# Holtsmark field and the strain-free splitting of an NV centre in nitrogen-rich diamond

## Result

Point charges $+e$ and $-e$ lie at independent, uniformly distributed positions in a medium of static dielectric constant $\kappa$. Their total number density, both signs counted, is $N_i$. In SI units the electric field $\mathbf F$ at a chosen point has the characteristic function

$$A(\mathbf k)=\langle e^{i\mathbf k\cdot\mathbf F}\rangle=e^{-(kF_0)^{3/2}},\qquad F_0=2\pi\left(\frac{4}{15}\right)^{2/3}\frac{e\,N_i^{2/3}}{4\pi\varepsilon_0\kappa}.$$

The numerical prefactor $2\pi(4/15)^{2/3}$ is 2.603. The distribution of the magnitude $F$ has its maximum at 1.608 $F_0$ and falls off as $F^{-5/2}$.

A spin-1 centre whose upper doublet is split by the field component $F_\perp$ normal to its axis has, without strain and magnetic field, the splitting $\Delta=2d_\perp F_\perp$. Here $d_\perp$ is the transverse Stark coefficient in frequency units. The probability that the splitting lies below $\Delta$ is

$$C(u)=u\int_0^\infty J_1(ut)\,e^{-t^{3/2}}\,dt,\qquad u=\frac{\Delta}{2d_\perp F_0}.$$

Every quantile of a linear Stark splitting therefore scales as $N_i^{2/3}$, and every quantile of a quadratic Stark shift as $N_i^{4/3}$.

## Problem

A diamond crystal at 300 K contains nitrogen donors of density $N_D=$ 10¹⁹ cm$^{-3}$. Acceptors, among them the negatively charged NV centres, have the density $N_A=KN_D$ with compensation ratio $K=$ 0.05. The following premises define the model.

- Each acceptor has taken one electron from a donor. The other donors are neutral, and there are no free carriers.
- The charged sites are immobile, and their positions are independent and uniform.
- Each charge acts as a point charge in a continuum with the static dielectric constant of diamond, $\kappa=$ 5.7 (300 K, compiled value, Ioffe Institute).
- The NV centre is a spin 1 without strain and without hyperfine coupling. Its transverse Stark coefficient, defined for the macroscopic field, is assumed to be $d_\perp=$ 0.2 Hz m/V, and its $g$ factor is assumed to be 2.

Find:

1. the field scale $F_0$ and the most probable field magnitude;
2. the most probable splitting, the median splitting and the interquartile width in zero magnetic field;
3. the fraction of NV centres whose splitting exceeds 10 MHz;
4. the median increase of the splitting caused by the electric field when a magnetic field $B=$ 1 mT lies along the NV axis;
5. the factors by which the medians in parts 2 and 4 grow when $N_D$ is doubled at fixed $K$.

## Answers

1. $F_0=$ 6.58 MV/m, and the most probable magnitude is 10.6 MV/m.
2. The most probable splitting is 3.02 MHz, the median is 4.37 MHz, and the interquartile width is 4.29 MHz.
3. The fraction is 12.8 percent.
4. The median increase is 0.170 MHz.
5. The factors are 1.587 and 2.514.

The frequencies and the fraction rest on the assumed spin parameters and belong to the model.

## Solution

### Step 1. Density of charges

Neutrality makes the density of ionised donors equal to that of charged acceptors, $N_D^+=N_A=KN_D$. Both signs contribute to the field, so

$$N_i=N_D^++N_A=2KN_D.$$

This gives $N_i=$ 1.00 × 10¹⁸ cm$^{-3}$.

### Step 2. Characteristic function of the field

Place the NV centre at the centre of a sphere of volume $V$ that holds $n$ other charges, and let $n,V\to\infty$ with $n/V=N_i$. A charge at distance $r$ produces a field of magnitude

$$E(r)=\frac{Q}{r^2},\qquad Q=\frac{e}{4\pi\varepsilon_0\kappa}.$$

The field of one charge takes opposite directions with equal probability, so the imaginary part of $\langle e^{i\mathbf k\cdot\mathbf E}\rangle$ vanishes. The real part contains a cosine, which is the same for both signs of the charge. Because the positions are independent,

$$A(\mathbf k)=\left[1-\frac1V\int_V(1-\cos\mathbf k\cdot\mathbf E)\,d^3r\right]^n\longrightarrow \exp\left[-N_i\int(1-\cos\mathbf k\cdot\mathbf E)\,d^3r\right].$$

The average of the cosine over directions is $\sin(kE)/(kE)$. With $x=kQ/r^2$ one has $r^2|dr|=\tfrac12(kQ)^{3/2}x^{-5/2}dx$, and the exponent becomes

$$-N_i\,2\pi(kQ)^{3/2}J,\qquad J=\int_0^\infty\left(1-\frac{\sin x}{x}\right)x^{-5/2}\,dx.$$

The integrand behaves as $x^{-1/2}$ at small $x$ and as $x^{-5/2}$ at large $x$, so $J$ converges. Three integrations by parts, each with vanishing boundary terms, give

$$J=\frac25\int_0^\infty\frac{1-\cos x}{x^{5/2}}dx=\frac4{15}\int_0^\infty\frac{\sin x}{x^{3/2}}dx=\frac8{15}\int_0^\infty\frac{\cos x}{x^{1/2}}dx.$$

The last integral is $\sqrt{\pi/2}$, hence $J=\tfrac{4}{15}\sqrt{2\pi}$. The exponent is

$$-\frac{4}{15}(2\pi)^{3/2}N_i(kQ)^{3/2}=-(kF_0)^{3/2},\qquad F_0=2\pi\left(\frac4{15}\right)^{2/3}QN_i^{2/3},$$

which proves the stated characteristic function.

**Numbers.** The charge constant is $Q=$ 0.253 V nm, and $N_i^{2/3}=$ 0.0100 nm$^{-2}$. Their product is 2.53 MV/m. Multiplication by 2.603 gives $F_0=$ 6.58 MV/m.

### Step 3. Magnitude of the field

The characteristic function depends on $k=|\mathbf k|$, so the field is isotropic. Fourier inversion in three dimensions, multiplied by $4\pi F^2$, gives the probability density of $F$:

$$P(F)=\frac{2F}{\pi}\int_0^\infty k\sin(kF)\,e^{-(kF_0)^{3/2}}\,dk.$$

With $\beta=F/F_0$ and $t=kF_0$, the density of $\beta$ is

$$H(\beta)=\frac{2\beta}{\pi}\int_0^\infty t\sin(\beta t)\,e^{-t^{3/2}}\,dt.$$

At the maximum the derivative vanishes:

$$\int_0^\infty\left[t\sin(\beta t)+\beta t^2\cos(\beta t)\right]e^{-t^{3/2}}\,dt=0.$$

The root is $\beta=$ 1.608, which gives the most probable magnitude 10.6 MV/m.

**Tail.** Put $x=\beta t$ and write the sine as an imaginary part:

$$H(\beta)=\frac{2}{\pi\beta}\,\mathrm{Im}\int_0^\infty x\,e^{ix}e^{-(x/\beta)^{3/2}}\,dx.$$

Rotate the path to the ray $x=ye^{i\pi/4}$, $y>0$. In the sector between the two paths $|e^{ix}|\le1$ and the second exponential decays, so the arc at infinity contributes nothing. On the ray $|e^{ix}|=e^{-y/\sqrt2}$, and the second exponential may be expanded for large $\beta$ under the integral. The terms follow from

$$\int x^{a-1}e^{ix}\,dx=\Gamma(a)\,e^{i\pi a/2}.$$

For $a=2$ the value is $-1$, whose imaginary part is zero. For $a=7/2$ the imaginary part is $-\Gamma(7/2)/\sqrt2$, and this term enters with the factor $-\beta^{-3/2}$. Therefore

$$H(\beta)\to\frac{\sqrt2\,\Gamma(7/2)}{\pi}\,\beta^{-5/2}=\frac{15}{4\sqrt{2\pi}}\,\beta^{-5/2}.$$

The coefficient is 1.496. In terms of $F$ the tail reads $P(F)\to2\pi N_iQ^{3/2}F^{-5/2}$. This equals the density of single charges, $4\pi r^2N_i|dr/dF|$, at the distance $r=(Q/F)^{1/2}$. Large fields thus have the same leading distribution as the field of one nearby charge.

Since $\int^\infty F^2F^{-5/2}dF$ diverges, the variance of the field does not exist. Quantiles are finite, and the widths here are defined by them.

### Step 4. Splitting of the NV centre

Take $z$ along the NV axis. In frequency units the model Hamiltonian is

$$\frac{\mathcal H}{h}=(D+d_\parallel F_z)S_z^2+\frac{g\mu_BB}{h}S_z-d_\perp F_x(S_x^2-S_y^2)+d_\perp F_y(S_xS_y+S_yS_x).$$

Here $D$ is the zero-field parameter and $d_\parallel$ the axial Stark coefficient. The transverse operators have no matrix elements with the state $m_s=0$. Between $m_s=+1$ and $m_s=-1$ they give $-d_\perp(F_x+iF_y)$, whose modulus is $d_\perp F_\perp$. The two upper levels are therefore

$$\nu_\pm=D+d_\parallel F_z\pm\sqrt{\left(\frac{g\mu_BB}{h}\right)^2+(d_\perp F_\perp)^2}.$$

The terms with $D$ and $d_\parallel$ shift both levels equally and cancel in the difference. At $B=0$ the splitting is $\Delta=2d_\perp F_\perp$.

### Step 5. Distribution of the splitting

For $\mathbf k$ normal to the NV axis, $\mathbf k\cdot\mathbf F=\mathbf k\cdot\mathbf F_\perp$. The two-component vector $\mathbf F_\perp$ thus has the same characteristic function $e^{-(kF_0)^{3/2}}$. Inversion in two dimensions, multiplied by $2\pi F_\perp$, gives the density of $u=F_\perp/F_0$:

$$p(u)=u\int_0^\infty tJ_0(ut)\,e^{-t^{3/2}}\,dt.$$

The identity $\int_0^u vJ_0(vt)\,dv=uJ_1(ut)/t$ turns this into the cumulative probability

$$C(u)=u\int_0^\infty J_1(ut)\,e^{-t^{3/2}}\,dt.$$

The frequency scale is $2d_\perp F_0$:

2 × 0.2 Hz m/V × 6.58 MV/m = 2.63 MHz.

The maximum of $p(u)$ satisfies

$$\int_0^\infty\left[tJ_0(ut)-ut^2J_1(ut)\right]e^{-t^{3/2}}\,dt=0,$$

with the root $u=$ 1.148. The most probable splitting is therefore 3.02 MHz. The quartiles are the roots of $C(u)=\tfrac14,\tfrac12,\tfrac34$:

| Quantile | $u$ | $F_\perp$ (MV/m) | $\Delta$ (MHz) |
|---|---:|---:|---:|
| lower quartile | 1.01 | 6.67 | 2.67 |
| median | 1.66 | 10.9 | 4.37 |
| upper quartile | 2.64 | 17.4 | 6.96 |

The difference between the upper and lower quartiles is the interquartile width, 4.29 MHz.

For part 3, the threshold 10 MHz corresponds to

$$u_t=\frac{\Delta_t}{2d_\perp F_0},$$

with $u_t=$ 3.80. The fraction above it is $1-C(u_t)$, which is 12.8 percent.

The splitting $\Delta$ has the probability density $p(u)/(2d_\perp F_0)$, plotted here for zero magnetic field with $N_D=$ 10¹⁹ cm$^{-3}$, $K=$ 0.05, $\kappa=$ 5.7 and $d_\perp=$ 0.2 Hz m/V. The curve rises from zero to a single maximum and falls off slowly on the other side, so the median lies above the most probable splitting. The area under the curve to the right of $\Delta_t$ is the fraction just calculated.

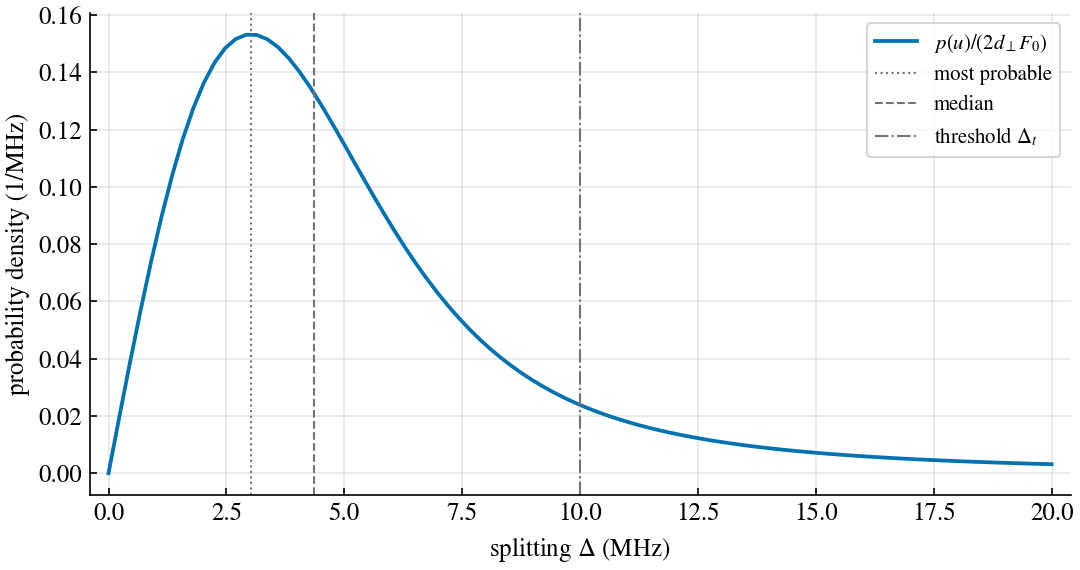

### Step 6. Splitting in an axial magnetic field

Let $S_B=2g\mu_BB/h$ be the Zeeman splitting without an electric field. Its value is 56.0 MHz. The levels of step 4 give the total splitting $S=\sqrt{S_B^2+\Delta^2}$, and the increase due to the electric field is

$$\delta=S-S_B=\frac{\Delta^2}{S+S_B}.$$

The first form shows that $\delta$ grows monotonically with $\Delta$. The median of $\delta$ is therefore the value of $\delta$ at the median $\Delta=$ 4.37 MHz. This gives 0.170 MHz.

For $\Delta/S_B\to0$ the increase tends to the quadratic Stark form

$$\delta\to\frac{\Delta^2}{2S_B}=\frac{2d_\perp^2F_\perp^2}{S_B}.$$

At the median this form yields 0.170 MHz. It lies above the full value because $S>S_B$.

### Step 7. Dependence on the impurity density

At fixed $K$, doubling $N_D$ doubles $N_i$. The distribution of $u$ contains no density, so all quantiles of $F_\perp$ follow $F_0\propto N_i^{2/3}$. The linear splitting $\Delta$ grows by $2^{2/3}$, which is 1.587.

A shift proportional to $F_\perp^2$ has quantiles proportional to $F_0^2\propto N_i^{4/3}$. Its growth factor is $2^{4/3}$, or 2.520. The full increase $\delta$ has the factor

$$\frac{\delta'}{\delta}=2^{4/3}\,\frac{S+S_B}{S'+S_B},$$

where primes denote the doubled density. Since $S'>S$, this factor is smaller than $2^{4/3}$. At the median it is 2.514, and it approaches $2^{4/3}$ when $\Delta/S_B\to0$.